# Coulomb interaction of Slater charge clouds: the C–C pair in graphene

## Problem

In self-consistent-charge density-functional tight binding, charge fluctuations contribute the second-order energy

$$E_2=\frac12\sum_{i,j}q_i\,q_j\,\gamma_{ij},$$

where $q_i$ is the number of excess electrons on atom $i$. Take the excess charge of each atom to be spread over a rigid, spherical Slater cloud normalised to one,

$$n_\tau(r)=\frac{\tau^3}{8\pi}\,e^{-\tau r}.$$

For two clouds with exponents $a$ and $b$ whose centres are a distance $R$ apart, $\gamma_{ij}$ is the unscreened Coulomb energy

$$\gamma_{ab}(R)=C\iint\frac{n_a(r)\,n_b(|\mathbf r'-\mathbf R|)}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',\qquad C=\frac{e^2}{4\pi\varepsilon_0},$$

with $C$ = 14.400 eV Å. The exponent of an atom is fixed by requiring that its on-site value $\gamma_{ii}$, taken at $R=0$, equal its Hubbard parameter.

Model graphene as a planar honeycomb lattice with C–C distance $d$ = 1.42 Å. Assume a Hubbard parameter $U$ = 10 eV for carbon, and $U'$ = 12 eV for a single modified site that leaves the geometry unchanged. Both are assumed parameters, so the numerical results are those of the model.

**(a)** Derive $\gamma(R)$ for equal exponents, and find the exponent $\tau$ of carbon from $U$.

**(b)** Evaluate $\gamma$ for first, second and third neighbours, at $d$, $\sqrt3\,d$ and $2d$, and compare it with the point-charge value $C/R$.

**(c)** Derive $\gamma_{ab}(R)$ for unequal exponents and its limit at $R=0$. Evaluate both for a carbon atom and the modified site, the former at $R=d$.

**(d)** A charge of $q$ = 0.1 electron is moved from a carbon atom to a nearest neighbour. Find $E_2$ when the neighbour is a carbon atom and when it is the modified site. Show that $E_2$ is positive, and examine whether this survives for the C–C pair if $\gamma(d)$ is replaced by $C/d$.

## Solution

### Fourier representation

Use the convention $\tilde g(\mathbf k)=\int g(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r$, and let $Y_m(r;a)$ be the function whose transform is $4\pi/(k^2+a^2)^m$. Since

$$\frac{4\pi}{k}\int_0^\infty e^{-ar}\sin kr\,dr=\frac{4\pi}{k^2+a^2},$$

$Y_1$ is $e^{-ar}/r$, and the limit $a\to0$ gives the Coulomb pair $1/r\leftrightarrow4\pi/k^2$. Differentiating the transform with respect to $a$ gives the recursion $Y_{m+1}=-(2ma)^{-1}\,\partial Y_m/\partial a$, so that

$$\begin{aligned}
Y_1&=\frac{e^{-ar}}{r}, & Y_2&=\frac{e^{-ar}}{2a},\\
Y_3&=\frac{(1+ar)\,e^{-ar}}{8a^3}, & Y_4&=\frac{(3+3ar+a^2r^2)\,e^{-ar}}{48a^5}.
\end{aligned}\tag{1}$$

The Slater cloud is $n_a=(a^4/4\pi)\,Y_2$. Its transform is therefore

$$F_a(k)=\frac{a^4}{(k^2+a^2)^2},$$

and $F_a(0)=1$ confirms the normalisation. By the convolution theorem,

$$\gamma_{ab}(R)=C\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi F_aF_b}{k^2}\,e^{i\mathbf k\cdot\mathbf R}
=\frac{2C}{\pi}\int_0^\infty F_aF_b\,\frac{\sin kR}{kR}\,dk.\tag{2}$$

The factor $F_aF_b/k^2$ is a rational function of $s=k^2$. Once it is split into partial fractions, each term can be transformed back with (1).

### (a) Equal exponents

Put $a=b=\tau$ and $t=\tau^2/(s+\tau^2)$, so that $F_\tau^2=t^4$. From $1-t^4=(1-t)(1+t+t^2+t^3)$ and $1-t=s/(s+\tau^2)$,

$$\frac{F_\tau^2}{s}=\frac1s-\sum_{m=1}^{4}\frac{\tau^{2m-2}}{(s+\tau^2)^m}.$$

Transforming term by term gives

$$\frac{\gamma(R)}{C}=\frac1R-e^{-\tau R}\left[\frac1R+\frac\tau2+\frac{\tau(1+\tau R)}{8}+\frac{\tau(3+3\tau R+\tau^2R^2)}{48}\right].$$

Collecting powers of $R$,

$$\boxed{\gamma(R)=C\left[\frac1R-e^{-\tau R}\left(\frac1R+\frac{11\tau}{16}+\frac{3\tau^2R}{16}+\frac{\tau^3R^2}{48}\right)\right]}\tag{3}$$

As $R\to0$, $(1-e^{-\tau R})/R\to\tau$, so $\gamma(0)=C(\tau-11\tau/16)=5C\tau/16$. The condition $\gamma(0)=U$ then gives

$$\boxed{\tau=\frac{16U}{5C}}\tag{4}$$

In atomic units, where $C=1$, this reads $\tau=16U/5$. For the model carbon atom,

$$\tau=\frac{16\times 10\ \text{eV}}{5\times 14.400\ \text{eV Å}}=2.222\ \text{Å}^{-1}.$$

### (b) The first three neighbour shells

With the dimensionless distance $x=\tau R$, equation (3) becomes

$$\gamma=\frac CR\,[1-f(x)],\qquad f(x)=e^{-x}\left(1+\frac{11x}{16}+\frac{3x^2}{16}+\frac{x^3}{48}\right).$$

For nearest neighbours $x$ = 3.156. The exponential is 0.04261 and the polynomial is 5.691, so $f$ = 0.2425 and

$$\gamma(d)=10.141\ \text{eV}\times(1-0.2425)=7.681\ \text{eV}.$$

The same steps give the other two shells.

| Shell | $R$ (Å) | $x$ | $C/R$ (eV) | $f$ | $\gamma$ (eV) |
|---|---|---|---|---|---|
| first | 1.420 | 3.156 | 10.141 | 0.2425 | 7.681 |
| second | 2.460 | 5.466 | 5.855 | 0.0582 | 5.514 |
| third | 2.840 | 6.311 | 5.070 | 0.0328 | 4.904 |

The function $f$ is the fraction by which $\gamma$ falls short of the point-charge value. Its derivative,

$$f'(x)=-e^{-x}\left(\frac5{16}+\frac{5x}{16}+\frac{x^2}{8}+\frac{x^3}{48}\right),$$

is negative, so $f$ falls monotonically from 1 at $x=0$ to 0 at infinity. Hence $\gamma<C/R$ at every distance. The shortfall is 24.3 % for first neighbours and 3.28 % for third neighbours.

### (c) Unequal exponents

For $a\ne b$, the function $F_aF_b/s$ vanishes at infinity and has a simple pole of residue 1 at $s=0$ and double poles at $s=-a^2$ and $s=-b^2$. Thus

$$\frac{a^4b^4}{s\,(s+a^2)^2(s+b^2)^2}=\frac1s-\frac{P_{ab}}{(s+a^2)^2}-\frac{Q_{ab}}{s+a^2}-\frac{P_{ba}}{(s+b^2)^2}-\frac{Q_{ba}}{s+b^2}.$$

To find the coefficients, expand $h(s)=a^4b^4/[s(s+b^2)^2]$ about $s=-a^2$, using $h'/h=-1/s-2/(s+b^2)$:

$$P_{ab}=-h(-a^2)=\frac{a^2b^4}{(a^2-b^2)^2},\qquad Q_{ab}=-h'(-a^2)=\frac{b^4(3a^2-b^2)}{(a^2-b^2)^3}.$$

Exchanging $a$ and $b$ gives $P_{ba}$ and $Q_{ba}$. With $Y_1$ and $Y_2$ from (1), the result contains two exponentials:

$$\boxed{\gamma_{ab}(R)=\frac CR-S_{ab}-S_{ba},\qquad S_{ab}=C\,e^{-aR}\left(\frac{P_{ab}}{2a}+\frac{Q_{ab}}{R}\right)}\tag{5}$$

**Limit at $R=0$.** Over the common denominator $(a^2-b^2)^3$, the numerators of $Q_{ab}$ and $Q_{ba}$ add up to $a^6-3a^4b^2+3a^2b^4-b^6$. Therefore $Q_{ab}+Q_{ba}=1$, and the $1/R$ terms cancel. The constant terms leave

$$\frac{\gamma_{ab}(0)}{C}=aQ_{ab}+bQ_{ba}-\frac{P_{ab}}{2a}-\frac{P_{ba}}{2b}=\frac{ab\,(a^5-5a^3b^2+5a^2b^3-b^5)}{2(a^2-b^2)^3}.$$

The quintic factorises as $(a-b)^3(a^2+3ab+b^2)$, so

$$\boxed{\gamma_{ab}(0)=C\,\frac{ab\,(a^2+3ab+b^2)}{2(a+b)^3}}\tag{6}$$

Setting $a=b=\tau$ in (6) recovers $5C\tau/16$.

**Numbers.** Equation (4) gives $a$ = 2.222 Å⁻¹ for carbon and $b$ = 2.667 Å⁻¹ for the modified site. At $R=d$ the two terms of (5) are built up as follows.

| Term | Exponential | $P/(2\times\text{exponent})$ (Å⁻¹) | $Q/d$ (Å⁻¹) | $S$ (eV) |
|---|---|---|---|---|
| $ab$ | 0.042611 | 11.901 | -26.743 | -9.107 |
| $ba$ | 0.022669 | 6.887 | 27.447 | 11.207 |

Hence

$$\gamma_{ab}(d)=10.141\ \text{eV}-(-9.107\ \text{eV})-11.207\ \text{eV}=8.04\ \text{eV}.$$

This lies between the C–C value and the point-charge value. For coincident centres, (6) gives $\gamma_{ab}(0)$ = 10.89 eV. As a check, the Cauchy–Schwarz inequality applied to (2) at $R=0$ requires $\gamma_{ab}(0)\le\sqrt{UU'}$ = 10.95 eV, which is satisfied.

### (d) Second-order energy of a charge transfer

With $q_1=-q$, $q_2=+q$ and all other atoms neutral,

$$E_2=q^2\left[\frac{U_1+U_2}{2}-\gamma_{ab}(d)\right],$$

where $U_1$ and $U_2$ are the Hubbard parameters of the two atoms. For the C–C pair,

$$E_2=(0.1)^2\,(10\ \text{eV}-7.68\ \text{eV})=23.2\ \text{meV}.$$

For carbon and the modified site,

$$E_2=(0.1)^2\,(11.00\ \text{eV}-8.04\ \text{eV})=29.6\ \text{meV}.$$

To establish the sign, note that (4) makes $U_1=\gamma_{aa}(0)$ and $U_2=\gamma_{bb}(0)$. All three terms can then be written with (2):

$$E_2=\frac{q^2C}{\pi}\int_0^\infty\left[(F_a-F_b)^2+2F_aF_b\left(1-\frac{\sin kd}{kd}\right)\right]dk.$$

Since $F_a$ and $F_b$ are positive and $\sin kd<kd$ for $kd>0$, the integrand is positive. Thus $E_2>0$ for any positive exponents, any $d>0$ and any $q\ne0$.

Replacing $\gamma(d)$ by $C/d$ while keeping the on-site value $U$ gives instead $q^2(U-C/d)$ for the C–C pair. This is negative when $U<C/d$ = 10.14 eV. The assumed $U$ meets that condition, and the point-charge expression gives −1.41 meV, opposite in sign to the 23.2 meV of the Slater clouds.

The point-charge curve $C/R$ crosses $U$ at $R$ = 1.44 Å, just beyond the bond length $d$, whereas the C–C curve $\gamma(R)$ stays below $U$ throughout, which is why the two give opposite signs for $E_2$. The plot shows both against the distance between the centres, together with $\gamma_{ab}(R)$ for carbon and the modified site, at fixed $U$ = 10 eV and $U'$ = 12 eV. At larger distances the clouds overlap less and the three curves merge.

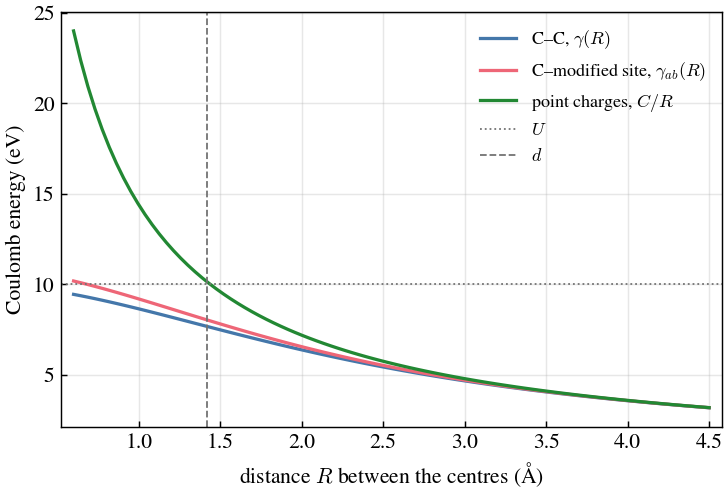

